# Radius and oxide permittivity of a tungsten dot from its electron-addition spacings

## 1. Model, data, task

Premises:

- A tungsten dot is an ideal conducting sphere of radius $R$.
- The channel is a grounded conducting plane. The shortest distance from sphere to plane is the spacer thickness $d$, so the centre lies at height $h=R+d$.
- Al$_2$O$_3$ fills the half-space above the plane and surrounds the dot. It is a uniform, isotropic, linear dielectric with $\varepsilon=\varepsilon_r\varepsilon_0$ and $\varepsilon_r\ge 1$.
- There is no other conductor and no fixed charge in the oxide.
- Three devices share the same $R$ and $\varepsilon_r$ and differ in $d$.

SI units are used; $q>0$ is the elementary charge.

The data are the spacings $\Delta$ between the energies for adding the first and the second electron to a neutral dot. They were made for this exercise and rounded as readings are.

| device | $d$ / nm | standard error of $d$ / nm | $\Delta$ / meV | standard error of $\Delta$ / meV |
|---|---|---|---|---|
| 1 | 2.5 | 0.05 | 27.3 | 0.1 |
| 2 | 20 | 0.2 | 36.7 | 0.1 |
| 3 | 6 | 0.1 | 31.9 | 0.1 |

All six errors are independent with zero mean.

**Task.** Infer $R$ and $\varepsilon_r$ from devices 1 and 2, with their errors. Test the model on device 3.

## 2. Capacitance from the image series

Hold the sphere at potential $V$ and the plane at zero. Heights $z$ are measured from the plane.

Start with a charge $q_1=4\pi\varepsilon RV$ at the centre, $z_1=h$. Alone it puts the sphere at $V$. Then repeat two steps:

1. A charge $-q_n$ at $-z_n$ restores zero potential on the plane.
2. That mirror charge lies at distance $h+z_n$ from the sphere's centre. An image inside the sphere cancels its potential on the sphere:

$$q_{n+1}=q_n\frac{R}{h+z_n},\qquad z_{n+1}=h-\frac{R^2}{h+z_n}.$$

Define $a>0$ by $\cosh a=h/R$. The recursion is solved by

$$z_n=R\sinh a\,\coth(na),\qquad q_n=4\pi\varepsilon RV\,\frac{\sinh a}{\sinh(na)}.$$

Check. At $n=1$ these are the starting values. The addition theorem gives

$$h+z_n=R\,\frac{\cosh a\sinh(na)+\sinh a\cosh(na)}{\sinh(na)}=R\,\frac{\sinh((n+1)a)}{\sinh(na)},$$

which reproduces the charge ratio. For the position,

$$h-\frac{R^2}{h+z_n}=R\,\frac{\cosh a\,\sinh((n+1)a)-\sinh(na)}{\sinh((n+1)a)}=R\sinh a\,\coth((n+1)a),$$

because $\sinh(na)=\sinh((n+1)a)\cosh a-\cosh((n+1)a)\sinh a$.

Convergence. With $u_n=\sinh(na)/\sinh a$,

$$u_n=\sum_{k=0}^{n-1}e^{(n-1-2k)a}\ge e^{(n-1)a},$$

so the charges are bounded by a geometric series. The summed potential has the required values on both conductors and vanishes at infinity. By the uniqueness theorem of electrostatics it is the solution.

All $q_n$ lie inside the sphere, since $R^2/(h+z_n)<R$. All mirror charges lie outside. Gauss's law gives the charge on the sphere as $\sum q_n$, hence

$$C=4\pi\varepsilon R\,S,\qquad S=\sinh a\sum_{n\ge1}\frac{1}{\sinh(na)}=\sum_{n\ge1}\frac1{u_n}.$$

$S$ depends on the geometry through $x=h/R=1+d/R$ alone. As $d\to\infty$, $S\to1$ and $C$ becomes that of an isolated sphere.

## 3. From capacitance to spacing

Bring $N$ electrons from the plane to the neutral dot. Let $w$ be the difference in electron energy between the two uncharged metals, independent of $N$. Then

$$E(N)=\frac{N^2q^2}{2C}+Nw,\qquad \mu_N=E(N)-E(N-1)=\left(N-\tfrac12\right)\frac{q^2}{C}+w.$$

The electrostatic part of $\mu_1$ is the first-electron charging energy $E_c=q^2/(2C)$. The spacing is free of $w$:

$$\Delta=\mu_2-\mu_1=\frac{q^2}{C}=2E_c=\frac{q^2}{4\pi\varepsilon_0\varepsilon_r R\,S(1+d/R)}.$$

## 4. Two properties of $S$

$u_n$ is a polynomial in $x=\cosh a$ of degree $n-1$, with leading coefficient $2^{n-1}$ and zeros at $\cos(k\pi/n)$:

$$u_n(x)=\prod_{k=1}^{n-1}2\left(x-\cos\frac{k\pi}{n}\right).$$

For $x>1$ each factor of $1/u_n$ is positive, decreasing and convex. Products and sums of such functions keep these properties (the term $n=1$ is the constant 1). Therefore:

- $S(x)$ decreases with $x$. At fixed $d$ it increases with $R$.
- $S(x)$ is convex, so $|S'(x)|$ decreases with $x$.

Numerical sums below stop at $n=40$. By the bound on $u_n$ the remainder is at most $e^{-40a}/(1-e^{-a})$. For the smallest $a$ used below this is 5.5 × 10⁻⁸.

## 5. Eliminating the permittivity

Write $S_i(R)=S(1+d_i/R)$. The ratio of two spacings contains $R$ as its one unknown:

$$F(R)\equiv\frac{S_1(R)}{S_2(R)}=\frac{\Delta_2}{\Delta_1}\equiv f=1.3443.$$

It remains to locate every admissible root.

**Upper limit on $R$.** The spacing of device 1 gives

$$\varepsilon_r=\frac{K_1}{R\,S_1(R)},\qquad K_1=\frac{q^2}{4\pi\varepsilon_0\Delta_1}=52.75\ \text{nm}.$$

The product $RS_1$ increases with $R$. At $R=25$ nm it equals 53.88 nm, which exceeds $K_1$. All radii from there upward would need $\varepsilon_r<1$ and are excluded.

**Excluding intervals.** Both $S_1$ and $S_2$ increase with $R$. For $A\le R\le B$ this gives

$$\frac{S_1(A)}{S_2(B)}\le F(R)\le\frac{S_1(B)}{S_2(A)}.$$

An interval holds no root if its upper bound is below $f$ or its lower bound is above $f$. In the first row $S_2\ge1$ is used at the left end.

| interval of $R$ / nm | bound on $F$ | value |
|---|---|---|
| 0 to 2 | upper | 1.2901 |
| 2 to 3 | upper | 1.3239 |
| 3 to 3.5 | upper | 1.3355 |
| 4.5 to 5 | lower | 1.3521 |
| 5 to 6 | lower | 1.3579 |
| 6 to 8 | lower | 1.3664 |
| 8 to 12 | lower | 1.3754 |
| 12 to 18 | lower | 1.4048 |
| 18 to 25 | lower | 1.4411 |

The three upper bounds lie below $f$ and the six lower bounds above it. Any admissible root lies between $A=3.5$ nm and $B=4.5$ nm. Since $F$ is continuous, below $f$ at $A$ and above $f$ at $B$, a root exists there.

**Uniqueness.** Define the logarithmic slope

$$g_i=\frac{d\ln S_i}{d\ln R}=\frac{d_i}{R}\,\frac{|S'(1+d_i/R)|}{S_i(R)}>0,\qquad \frac{d\ln F}{d\ln R}=g_1-g_2.$$

On $A\le R\le B$, the monotonic behaviour of $S_i$ and $|S'|$ gives

$$g_1\ge\frac{d_1}{B}\,\frac{|S'(1+d_1/A)|}{S_1(B)}=0.145,\qquad
g_2\le\frac{d_2}{A}\,\frac{|S'(1+d_2/B)|}{S_2(A)}=0.109.$$

The first bound exceeds the second. $F$ therefore rises throughout the interval, and the admissible root is unique.

## 6. Inferred values

Solving $F(R)=f$ numerically, then inserting $R$ into the expression for $\varepsilon_r$:

$$R=3.99\ \text{nm},\qquad \varepsilon_r=9.01.$$

For device 1 this means:

- $h/R=1.63$ and $S_1=1.466$.
- $E_c=\Delta_1/2=13.65$ meV.
- The same dot in unbounded oxide of the same permittivity, without the plane, would have $S=1$ and the charging energy $S_1E_c=20.0$ meV.

## 7. How errors carry through

**Linearised model.** Let $\delta$ denote a small deviation from the true value. Use relative deviations:

- $\delta\ell_i=\delta\ln\Delta_i$ for the spacings,
- $\delta\lambda_i=\delta\ln d_i$ for the thicknesses,
- $\delta r=\delta\ln R$ and $\delta e=\delta\ln\varepsilon_r$ for the inferred parameters.

Since $S_i$ depends on $d_i/R$, its logarithmic slope in $d_i$ is $-g_i$. From $\ln\Delta_i=\text{const}-\ln\varepsilon_r-\ln R-\ln S_i$,

$$\delta\ell_i=-\delta e-(1+g_i)\,\delta r+g_i\,\delta\lambda_i .$$

Collect the data errors of one device in $m_i=\delta\ell_i-g_i\delta\lambda_i$. Then

$$m_i=-\delta e-(1+g_i)\,\delta r,\qquad i=1,2.$$

**Solution.** Subtract the two equations and put $D=g_1-g_2$:

$$\delta r=\frac{m_2-m_1}{D},\qquad
\delta e=\frac{(1+g_2)\,m_1-(1+g_1)\,m_2}{D}.$$

The sum of both is the error of the product $\varepsilon_rR$:

$$\delta e+\delta r=\frac{g_2m_1-g_1m_2}{D}.$$

**Variances.** Let $\sigma_i$ and $\nu_i$ be the relative standard errors of $\Delta_i$ and $d_i$. Independence gives $m_i$ the variance $\tau_i^2=\sigma_i^2+g_i^2\nu_i^2$, and

$$\sigma_r^2=\frac{\tau_1^2+\tau_2^2}{D^2},\qquad
\sigma_e^2=\frac{(1+g_2)^2\tau_1^2+(1+g_1)^2\tau_2^2}{D^2},$$

$$\sigma_{e+r}^2=\frac{g_2^2\tau_1^2+g_1^2\tau_2^2}{D^2},\qquad
\operatorname{cov}(r,e)=-\frac{(1+g_2)\tau_1^2+(1+g_1)\tau_2^2}{D^2}.$$

The covariance is negative: an overestimate of $R$ tends to come with an underestimate of $\varepsilon_r$.

## 8. Errors in numbers

At the inferred radius:

| quantity | device 1 | device 2 |
|---|---|---|
| $g_i$ | 0.201 | 0.0758 |
| $\sigma_i$ / percent | 0.37 | 0.27 |
| $g_i\nu_i$ / percent | 0.40 | 0.076 |
| $\tau_i$ / percent | 0.54 | 0.28 |

With $D=0.125$, a relative error in the ratio $f$ enters $R$ multiplied by $1/D=8.02$. The amplification comes from the small difference between the two slopes.

| inferred quantity | value | standard error | relative standard error / percent |
|---|---|---|---|
| $R$ / nm | 3.99 | 0.20 | 4.9 |
| $\varepsilon_r$ | 9.01 | 0.49 | 5.4 |
| $\varepsilon_rR$ / nm | 35.97 | 0.20 | 0.56 |

The correlation coefficient of $\ln R$ and $\ln\varepsilon_r$ is −0.999. The product $\varepsilon_rR$ has a smaller relative error than either factor, because the two errors largely cancel in it.

**Check of the linear step.** The combined error of the ratio is $\tau=\sqrt{\tau_1^2+\tau_2^2}$. Solving the full equation $F(R)=fe^{\pm\tau}$ gives $R=4.19$ nm for the upper sign and $R=3.80$ nm for the lower. The displacements from the inferred radius are 0.20 nm and 0.19 nm, against the linear value 0.20 nm.

## 9. Test on the third device

Two data fix two parameters, so devices 1 and 2 cannot contradict the model at the root. Device 3 can. The prediction is

$$\Delta_3^{\text{pred}}=\Delta_1\frac{S_1(R)}{S_3(R)}=31.97\ \text{meV},$$

against the reading 31.9 meV.

**Expected scatter.** Let $\rho=\ln(\Delta_3/\Delta_3^{\text{pred}})$. The prediction uses the recorded $d_3$, so with $m_3$ defined as before,

$$\rho=m_3+\delta e+(1+g_3)\,\delta r .$$

Insert $\delta e=-m_2-(1+g_2)\delta r$ and then $\delta r$:

$$\rho=m_3-\beta m_1-(1-\beta)m_2,\qquad \beta=\frac{g_3-g_2}{g_1-g_2}.$$

A common relative error of all three spacings drops out, since the weights $\beta$ and $1-\beta$ add to 1. It is absorbed by $\varepsilon_r$, and this test cannot detect it. For independent errors,

$$\sigma_\rho^2=\tau_3^2+\beta^2\tau_1^2+(1-\beta)^2\tau_2^2 .$$

Here $g_3=0.155$ and $\beta=0.639$. The observed value is $\rho=-0.22$ percent, and $\sigma_\rho=0.54$ percent. The deviation is smaller than one standard error: the third reading agrees with the model within the stated errors.

The plot below shows the product $\varepsilon_rR=q^2/(4\pi\varepsilon_0\Delta_iS_i(R))$ that each device requires at a trial radius $R$, with the recorded $d_i$ and $\Delta_i$ held fixed. The curves of devices 1 and 2 cross at the inferred radius, $R=3.99$ nm, and the curve of device 3 passes close to this crossing.

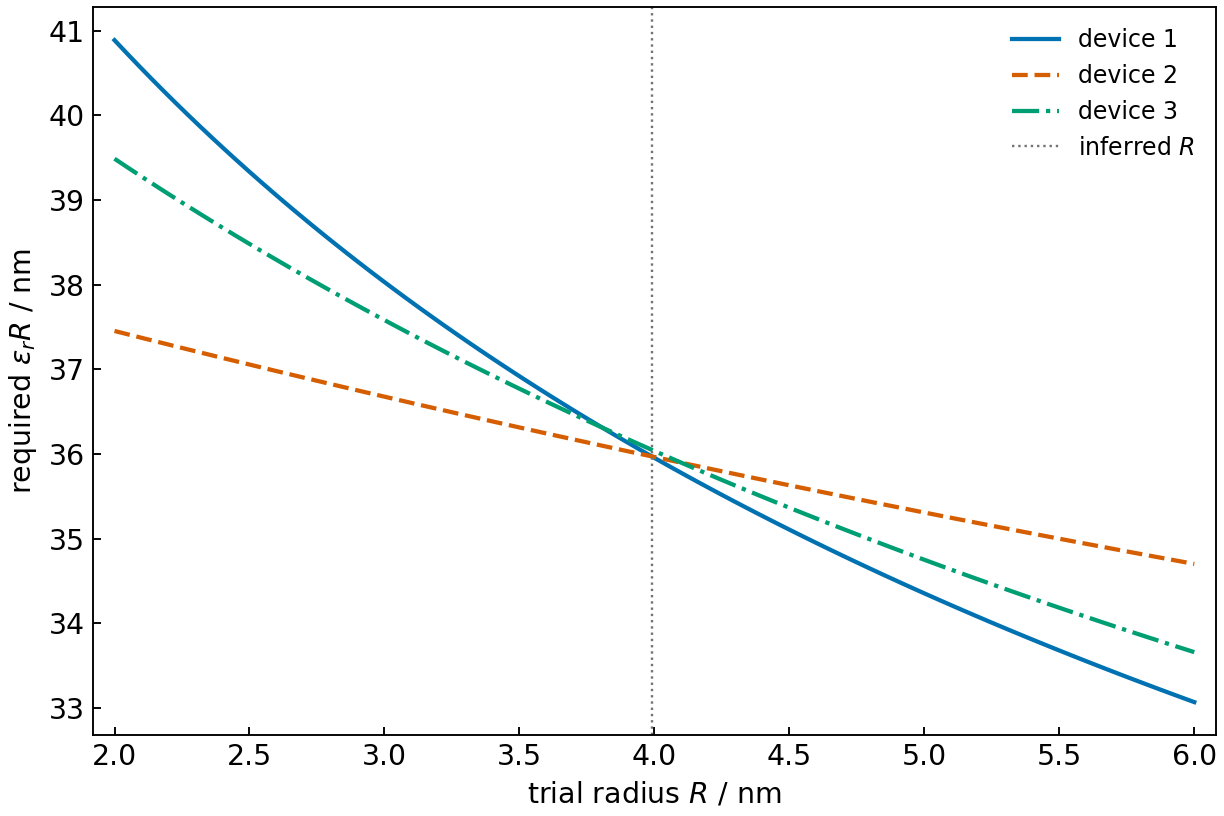

## 10. Result

Under the premises of section 1, the readings give

$$R=(3.99\pm0.20)\ \text{nm},\qquad
\varepsilon_r=9.0\pm0.5,$$

with strongly anticorrelated errors and $\varepsilon_rR=(36.0\pm0.2)$ nm. These are parameters of the model inferred from made-up readings. The first-electron charging energy of device 1 follows directly from its spacing:

$$E_c=(13.65\pm0.05)\ \text{meV}.$$